\section*{Gibbons overlap law and its low-dose power}

\subsection*{Statement}

Let a point of an ion-implanted solid turn amorphous when it has been covered by $m+1$ damage zones of mean area $A$, with $m=0,1,2,\dots$ At the dose $\Phi$ (ions per unit area of the target surface) the amorphous fraction of the area is
\begin{equation}
f_m(x)=1-e^{-x}\sum_{k=0}^{m}\frac{x^k}{k!},\qquad x=A\Phi .
\label{eq:law}
\end{equation}
The number $x$ is the dose in units of one ion per zone area. Four properties follow.

\begin{enumerate}
\item[(a)] At low dose the fraction rises as the power $m+1$ of the dose. For every $x>0$,
\begin{equation}
\frac{x^{m+1}}{(m+1)!}\left(1-\frac{m+1}{m+2}\,x\right)<f_m(x)<\frac{x^{m+1}}{(m+1)!}.
\label{eq:bounds}
\end{equation}
\item[(b)] The slope of $\ln f_m$ against $\ln\Phi$ tends to $m+1$ as $\Phi\to0$ and falls steadily as the dose grows.
\item[(c)] For $m\ge1$ the curve $f_m(\Phi)$ has one inflection at positive dose, at $A\Phi=m$. For $m=0$ it has none.
\item[(d)] The mean dose at which a point turns amorphous is $(m+1)/A$.
\end{enumerate}

\subsection*{Premises and conventions}

\begin{enumerate}
\item[P1.] $N$ ions land on a flat target of area $S$. Their landing points are independent of one another and uniformly distributed over the target. The dose $\Phi=N/S$ is held fixed while $S\to\infty$.
\item[P2.] Consider one plane at a fixed depth, parallel to the surface. Each ion leaves in this plane a damage zone $Z$, which lies within a lateral distance $d$ of the landing point. Size and shape may vary from ion to ion. They are drawn from one distribution with mean area $A>0$, independently of the landing point and of the other ions.
\item[P3.] A point of the plane is amorphous if at least $m+1$ zones have covered it, and crystalline otherwise. Damage does not recover between hits, so the order and the timing of the hits play no part.
\end{enumerate}

The fraction $f_m$ is the expected amorphous share of the area of a window $W$ in this plane, in the limit $S\to\infty$. The window keeps a distance greater than $d$ from the target edge. Since $A$ is the mean area cut out of the damage by the chosen plane, it belongs to that depth.

\subsection*{Proof of the overlap law}

\paragraph{Step 1: one ion.} Fix a point $\mathbf r$ in $W$. Let an ion land at $\mathbf s$ and leave a zone which, measured from the landing point, is the set $Z$. The zone covers $\mathbf r$ exactly when $\mathbf r-\mathbf s$ belongs to $Z$. The landing points that achieve this form the set $\mathbf r-Z$, which is $Z$ turned by half a revolution and shifted. Its area equals that of $Z$, and it lies inside the target because $\mathbf r$ is farther than $d$ from the edge. For a given $Z$ the probability of a hit is therefore the area of $Z$ divided by $S$. Averaging over the distribution of zones gives
\begin{equation}
p=\frac{A}{S}=\frac{A\Phi}{N}=\frac{x}{N}.
\label{eq:p}
\end{equation}
The shape of the zones has dropped out, and their sizes enter through the mean area.

\paragraph{Step 2: all ions.} The ions act independently, each with the same probability $p$ of covering $\mathbf r$. The number $K$ of zones that cover $\mathbf r$ is thus binomially distributed:
\begin{equation}
P(K=k)=\binom{N}{k}p^k(1-p)^{N-k}.
\end{equation}
Insert $p=x/N$ and sort the factors:
\begin{equation}
P(K=k)=\frac{x^k}{k!}\left[\prod_{j=0}^{k-1}\left(1-\frac{j}{N}\right)\right]\left(1-\frac{x}{N}\right)^{N}\left(1-\frac{x}{N}\right)^{-k}.
\end{equation}
Let $S\to\infty$ at fixed $\Phi$, so that $N\to\infty$ at fixed $x$. The product has a fixed number of factors, each tending to 1. The next factor tends to $e^{-x}$ and the last one to 1. Hence
\begin{equation}
P(K=k)\to p_k(x)=e^{-x}\frac{x^k}{k!},
\label{eq:poisson}
\end{equation}
the Poisson distribution with mean $x$.

\paragraph{Step 3: from a point to an area.} By P3 the point $\mathbf r$ is crystalline if $K$ is one of $0,1,\dots,m$. These cases exclude one another, so their probabilities add, and the point is amorphous with the probability
\begin{equation}
P(K\ge m+1)=1-\sum_{k=0}^{m}p_k(x).
\end{equation}
The amorphous share of $W$ is the average over $W$ of an indicator that is 1 at amorphous points and 0 elsewhere. Its expectation is the average over $W$ of $P(K\ge m+1)$. This probability is the same at every point of $W$, so the average equals the probability itself. That is equation \eqref{eq:law}.

\paragraph{Step 4: a single large window.} The share found in one implanted target also approaches $f_m$ when the window is large. To see this, take two points farther apart than $2d$. No ion can lie within $d$ of both, so each ion covers the first point, the second, or neither, with probabilities $p$, $p$ and $1-2p$. The joint distribution of the two hit counts is
\begin{equation}
P(K_1=k,K_2=l)=\frac{N!}{k!\,l!\,(N-k-l)!}\,p^{k+l}(1-2p)^{N-k-l}.
\end{equation}
With $p=x/N$ and $N\to\infty$ it tends to
\begin{equation}
e^{-2x}\frac{x^k}{k!}\frac{x^l}{l!}=p_k(x)\,p_l(x).
\end{equation}
In the limit the two counts are independent, and the covariance of the two indicators vanishes. For closer pairs the covariance is at most $1/4$, the largest variance of a quantity with the values 0 and 1. The variance of the share is the double average of this covariance over $W$. For each first point, the second points that contribute lie in a disc of radius $2d$ and area $4\pi d^2$. With $|W|$ for the area of the window,
\begin{equation}
\operatorname{Var}(\text{share})\le\frac14\,\frac{4\pi d^2}{|W|}=\frac{\pi d^2}{|W|},
\end{equation}
which tends to zero as $|W|$ grows.

\subsection*{Proof of the four properties}

\paragraph{Step 5: integral form.} Differentiate equation \eqref{eq:law} with respect to $x$. The derivative of $p_0$ is $-p_0$, and for $k\ge1$
\begin{equation}
\frac{dp_k}{dx}=e^{-x}\frac{x^{k-1}}{(k-1)!}-e^{-x}\frac{x^k}{k!}=p_{k-1}-p_k .
\end{equation}
In the sum over $k$ from 0 to $m$ all terms cancel in pairs except $-p_m$. Therefore
\begin{equation}
\frac{df_m}{dx}=p_m(x)=\frac{x^m e^{-x}}{m!}.
\label{eq:deriv}
\end{equation}
The growth of the amorphous area is carried by the points that have taken $m$ hits and lack one more. At $x=0$ the sum in equation \eqref{eq:law} equals 1, so $f_m(0)=0$, and integration gives
\begin{equation}
f_m(x)=\frac{1}{m!}\int_0^x t^m e^{-t}\,dt .
\label{eq:integral}
\end{equation}
The integrand is positive for $t>0$, so $f_m$ increases strictly with the dose. Since $e^{-x}x^k\to0$ as $x\to\infty$ for each $k$, equation \eqref{eq:law} shows that $f_m$ rises from 0 towards 1.

\paragraph{Step 6: low-dose power, property (a).} For $t>0$ the exponential obeys $1-t<e^{-t}<1$. Multiply by $t^m/m!$ and integrate from 0 to $x$. The upper bound becomes
\begin{equation}
\frac{1}{m!}\int_0^x t^m\,dt=\frac{x^{m+1}}{(m+1)!},
\end{equation}
and the lower bound becomes
\begin{equation}
\frac{1}{m!}\left(\frac{x^{m+1}}{m+1}-\frac{x^{m+2}}{m+2}\right)=\frac{x^{m+1}}{(m+1)!}\left(1-\frac{m+1}{m+2}\,x\right).
\end{equation}
These are the bounds \eqref{eq:bounds}. Divided by $x^{m+1}/(m+1)!$, both tend to 1 as $x\to0$, so that
\begin{equation}
f_m\simeq\frac{(A\Phi)^{m+1}}{(m+1)!}\qquad(A\Phi\to0).
\label{eq:power}
\end{equation}
The power law overestimates the fraction at every positive dose. The excess, relative to the power law, is less than $(m+1)x/(m+2)$.

\paragraph{Step 7: logarithmic slope, property (b).} Define the local exponent
\begin{equation}
n(x)=\frac{d\ln f_m}{d\ln\Phi}=\frac{x}{f_m}\frac{df_m}{dx}=\frac{x^{m+1}e^{-x}}{m!\,f_m(x)} .
\label{eq:n}
\end{equation}
The second form holds because $x$ is proportional to $\Phi$ at fixed $A$. Take the reciprocal, insert equation \eqref{eq:integral} and substitute $t=xu$:
\begin{equation}
\frac{1}{n(x)}=\frac{e^{x}}{x^{m+1}}\int_0^x t^m e^{-t}\,dt=\int_0^1 u^m e^{x(1-u)}\,du .
\label{eq:recip}
\end{equation}
For $0<u<1$ the last integrand grows with $x$, so $1/n$ grows and $n$ falls. At $x\to0$ the integral tends to $1/(m+1)$, which gives $n\to m+1$. Hence $n(x)<m+1$ for every $x>0$.

This bears on an exponent obtained from two doses $\Phi_1<\Phi_2$,
\begin{equation}
s=\frac{\ln\left[f_m(A\Phi_2)/f_m(A\Phi_1)\right]}{\ln(\Phi_2/\Phi_1)} .
\label{eq:s}
\end{equation}
It is the average of $n$ over $\ln\Phi$ between the two doses. It therefore lies between $n(A\Phi_2)$ and $n(A\Phi_1)$, and below $m+1$. Within the model, two fractions thus yield the lower bound $m>s-1$.

\paragraph{Step 8: inflection, property (c).} For $m\ge1$ differentiate equation \eqref{eq:deriv} once more:
\begin{equation}
\frac{d^2f_m}{dx^2}=\frac{x^{m-1}e^{-x}}{m!}\,(m-x).
\label{eq:second}
\end{equation}
For $x>0$ the factor in front of the bracket is positive. The second derivative is positive for $x<m$, zero at $x=m$ and negative for $x>m$. The curve thus changes from upward to downward bending at $x=m$ and nowhere else at positive dose. Because $d^2f_m/d\Phi^2=A^2\,d^2f_m/dx^2$, the inflection on the dose axis lies at
\begin{equation}
\Phi_{\mathrm i}=\frac{m}{A}.
\end{equation}
It is also the dose at which the amorphous fraction grows fastest. For $m=0$ the second derivative is $-e^{-x}$, which is negative throughout, so there is no inflection.

\paragraph{Step 9: mean dose, property (d).} Let the dose build up, and let $X$ be the value of $A\Phi$ at which a given point turns amorphous. The point is amorphous at $x$ exactly when $X\le x$, so $P(X\le x)=f_m(x)$, and $df_m/dx$ is the probability density of $X$. For a quantity that cannot be negative, the mean is the integral of $P(X>x)$:
\begin{equation}
\langle X\rangle=\int_0^\infty\left[1-f_m(x)\right]dx=\sum_{k=0}^{m}\frac{1}{k!}\int_0^\infty x^k e^{-x}\,dx=m+1 ,
\end{equation}
since each integral equals $k!$. Division by $A$ gives the mean dose $(m+1)/A$. For $m\ge1$ the inflection marks the most probable dose for the change, and the mean lies above it by $1/A$.

\subsection*{The case $m=1$}

When two hits are needed, the results read
\begin{equation}
f_1=1-(1+A\Phi)\,e^{-A\Phi},\qquad f_1\simeq\tfrac12(A\Phi)^2\quad(A\Phi\to0).
\label{eq:m1}
\end{equation}
The inflection lies at $\Phi_{\mathrm i}=1/A$, where $f_1=1-2/e$. This value does not depend on the zone area. The dose $\Phi_g$ for a prescribed fraction $g$ between 0 and 1 follows from
\begin{equation}
(1+x_g)\,e^{-x_g}=1-g,\qquad \Phi_g=\frac{x_g}{A}.
\label{eq:target}
\end{equation}
It has one positive solution, because $f_1$ is continuous and rises strictly from 0 towards 1.

\subsection*{Numerical illustration: phosphorus into silicon}

Consider a model of phosphorus implantation into silicon at room temperature with $m=1$. The mean zone area in the chosen plane is assumed to be $A=$ 0.8 nm$^2$. The two parameters are held fixed at this temperature, and the results below belong to the model.

\textbf{Low dose.} At $\Phi_1=$ 1.0 × 10¹³ cm$^{-2}$ the scaled dose is $x_1=A\Phi_1=$ 0.0800. Equation \eqref{eq:m1} gives an amorphous fraction of 0.303 \%, and the power law gives 0.320 \%. Relative to the power law the excess is 5.18 \%, below the bound $2x_1/3$, which is 5.33 \%.

The full overlap law for $m=1$ is compared with its low-dose power $\tfrac12(A\Phi)^2$ as the dose varies, with the zone area held at $A=$ 0.8 nm$^2$. The two curves nearly coincide at low dose and separate as the dose grows. The power law crosses the line of complete amorphisation at $\Phi=\sqrt2/A=$ 1.77 × 10¹⁴ cm$^{-2}$, while the full law bends over and stays below it.

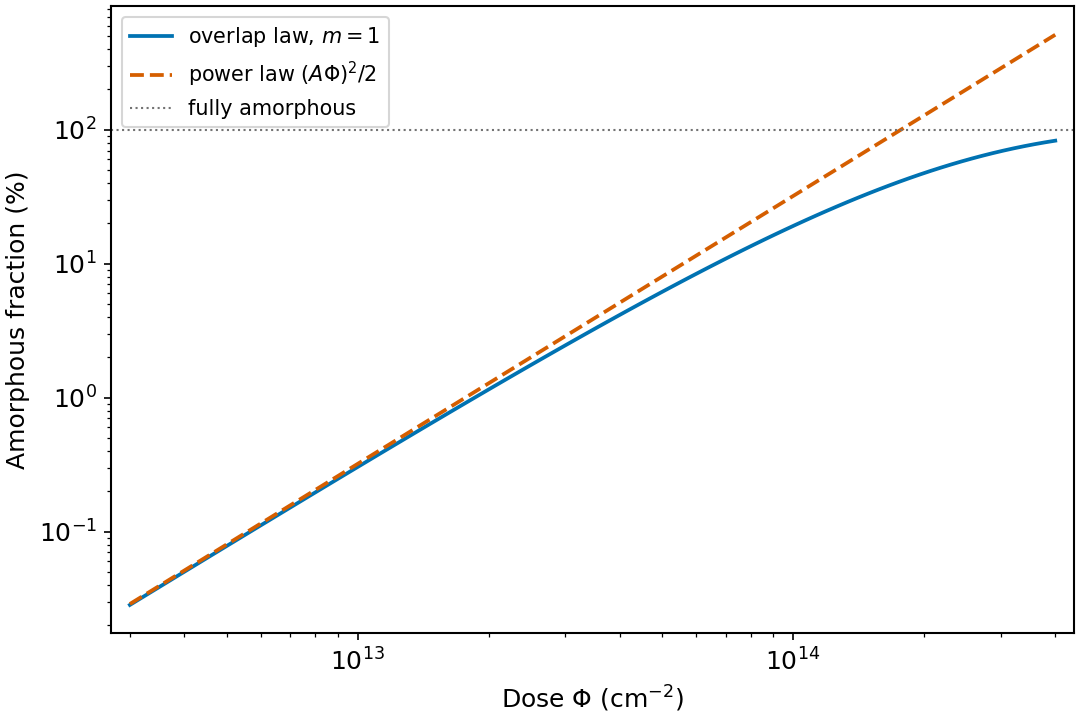

\textbf{Doubled dose.} At $\Phi_2=$ 2.0 × 10¹³ cm$^{-2}$ the fraction is 1.15 \%. Doubling the dose has multiplied the amorphous area by 3.79, slightly less than the factor 4 of the pure square law. The exponent from equation \eqref{eq:s} is $s=$ 1.92. It lies between the local exponents 1.89 at $\Phi_2$ and 1.95 at $\Phi_1$. The bound $m>s-1$ then excludes $m=0$ and admits $m=1$.

\textbf{Inflection and mean.} The amorphous fraction grows fastest at $\Phi_{\mathrm i}=1/A=$ 1.25 × 10¹⁴ cm$^{-2}$, where it has reached 26.4 \%. The mean dose at which a point turns amorphous is $2/A=$ 2.50 × 10¹⁴ cm$^{-2}$.

\textbf{Nearly complete amorphisation.} For the fraction $g=$ 0.99, equation \eqref{eq:target} gives $x_g=$ 6.64 and the dose $\Phi_g=$ 8.30 × 10¹⁴ cm$^{-2}$. This is 6.64 times the inflection dose.